Equivalent soak time of a temperature ramp: limits and scaling

Premises

I want the isothermal time t_eq at the peak temperature T0 that adds as much oxide as a linear ramp at rate r ending there. I count the upward ramp alone, at constant oxidant pressure. T is absolute and k is Boltzmann's constant. The growth law is

dx/dt = B/(A + 2x), B ∝ exp(−EP/kT), B/A ∝ exp(−EL/kT),

with constant prefactors and EL > EP > 0. From here on A and B are values at T0, and x is the oxide thickness at the start of the ramp. I first hold x fixed during the ramp.

Dimensional analysis

With x fixed, B cancels from the ratio of rates, which leaves

r t_eq/T0 = f(kT0/EL, kT0/EP, 2x/A).

So t_eq ∝ 1/r at fixed T0 and x. To find f, I set s = 1/kT − 1/kT0 and w = A/(A + 2x). The rate relative to its value at T0 is 1/m, where

m(s) = w exp(EL s) + (1 − w) exp(EP s).

Since dT = −kT0² ds/(1 + kT0 s)², a ramp from far below T0 gives

t_eq = (kT0²/r) ∫₀^∞ ds / [(1 + kT0 s)² m(s)].

Small kT0/E and small energy spread

Expanding ln m = E s + V s²/2 + … gives

E = (A EL + 2x EP)/(A + 2x), V = w(1 − w)(EL − EP)².

The integrand is then exp(−E s)(1 − 2kT0 s − V s²/2 + …), and integrating term by term,

t_eq = [kT0²/(E r)] [1 − 2kT0/E − V/E² + …].

The prefactor kT0²/(E r) is therefore the leading order in two small quantities, kT0/E and (EL − EP)/E. The V term does not vanish with kT0/E at fixed EL/EP. By the weighted mean inequality m ≥ exp(E s), so the prefactor is also an upper bound on t_eq.

The two corrections are equal at kT0 = V/(2E), for fixed w. V/E² peaks at w = EP/(EL + EP), that is at x = A EL/(2EP), where it equals (EL − EP)²/(4 EL EP).

Large kT0/E

For one energy E and a ramp from absolute zero, I put u = E/kT0. Integration by parts gives r t_eq/T0 = 1 − u exp(u) E₁(u), with E₁ the exponential integral. As u → 0, E₁(u) → −ln u − γ, with γ Euler's constant, so

t_eq = (T0/r)[1 + u(ln u + γ) + …].

The whole ramp then counts. The two leading forms, kT0²/(E r) and T0/r, cross at kT0 = E.

Thin and thick oxide

Here I keep the leading order in kT0/E but any energy spread. Expanding 1/m in 2x/A, and then in A/2x, gives

thin: t_eq = [kT0²/(EL r)] [1 + (2x/A)(EL − EP)/(2EL − EP) + …]
thick: t_eq = [kT0²/(EP r)] [1 − (A/2x)(EL − EP)/(2EP − EL) + …]

The thick form needs EL < 2EP for its correction integral to converge. The weights of the two energies are equal at x = A/2.

Fast and slow ramps

Now I let the oxide grow. If EL = EP = E, A is constant and the growth law integrates to

aΔ + Δ² = B t_eq, a = A + 2x,

for added oxide Δ. The same t_eq then holds for any amount of growth. The limits are

fast: Δ = B t_eq/a − (B t_eq)²/a³ + …
slow: Δ = √(B t_eq) − a/2 + …

Their leading terms cross at B t_eq = a², which with t_eq = kT0²/(E r) means r_c = B kT0²/(E a²).

For EL > EP, A(T) ≥ A during the ramp. Growth then lowers the rate by a fraction below 2Δ₀/a, where Δ₀ = B t_eq/a is the fixed-thickness estimate. That fraction also bounds the overestimate of Δ.

Numbers for the lamp ramp

The ramp runs at 50 K/s to 1050 °C in O₂, with 10 nm of oxide at its start. I use a model with assumed EL = 2.0 eV, EP = 1.2 eV, A = 80 nm and B = 5 nm²/s at the peak, and an assumed start at 600 °C. The results are the model's.

- Effective energy E: 1.84 eV
- Leading time kT0²/(E r): 1.64 s
- Correction 2kT0/E: 0.124
- Correction V/E²: 0.0302
- Time with both corrections: 1.39 s
- Time from the full integral, from the assumed start: 1.44 s
- Added oxide Δ₀ from the full integral: 0.0720 nm
- Bound 2Δ₀/a on its fractional overestimate: 0.00144

Because m ≥ exp(E s), the part of the integral below the start temperature is at most a fraction 2.44 × 10⁻⁴ of the leading time.

The crossovers in this model are:

- Equal energy weights: x = 40 nm
- Largest V/E²: x = 66.7 nm, with value 0.0667
- Equal corrections at the present w: T0 = 323 K
- Fast to slow ramp, with both energies set to E: r_c = 0.0410 K/s

The ramp is thus on the thin-oxide and fast sides, and the thermal correction exceeds the spread correction.

The equivalent time rises from a thin-oxide to a thick-oxide level as x grows, and the full integral lies below the leading time but above the time with both corrections. The curves show t_eq against x, which is held fixed during each ramp, for r = 50 K/s, a peak at 1050 °C, EL = 2.0 eV, EP = 1.2 eV and A = 80 nm. The full integral starts at 600 °C, and the vertical line marks equal energy weights, x = A/2.

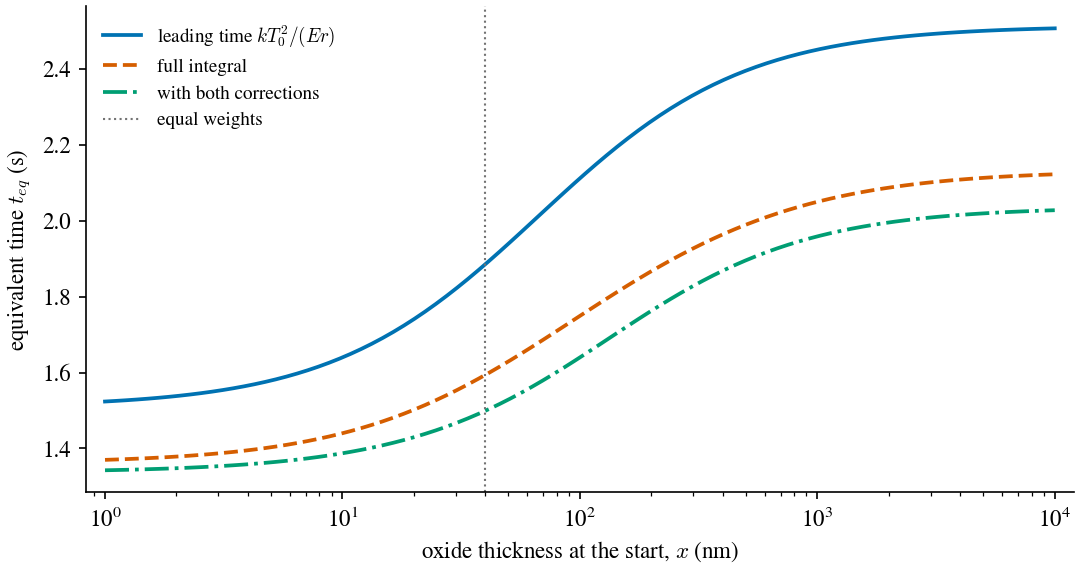

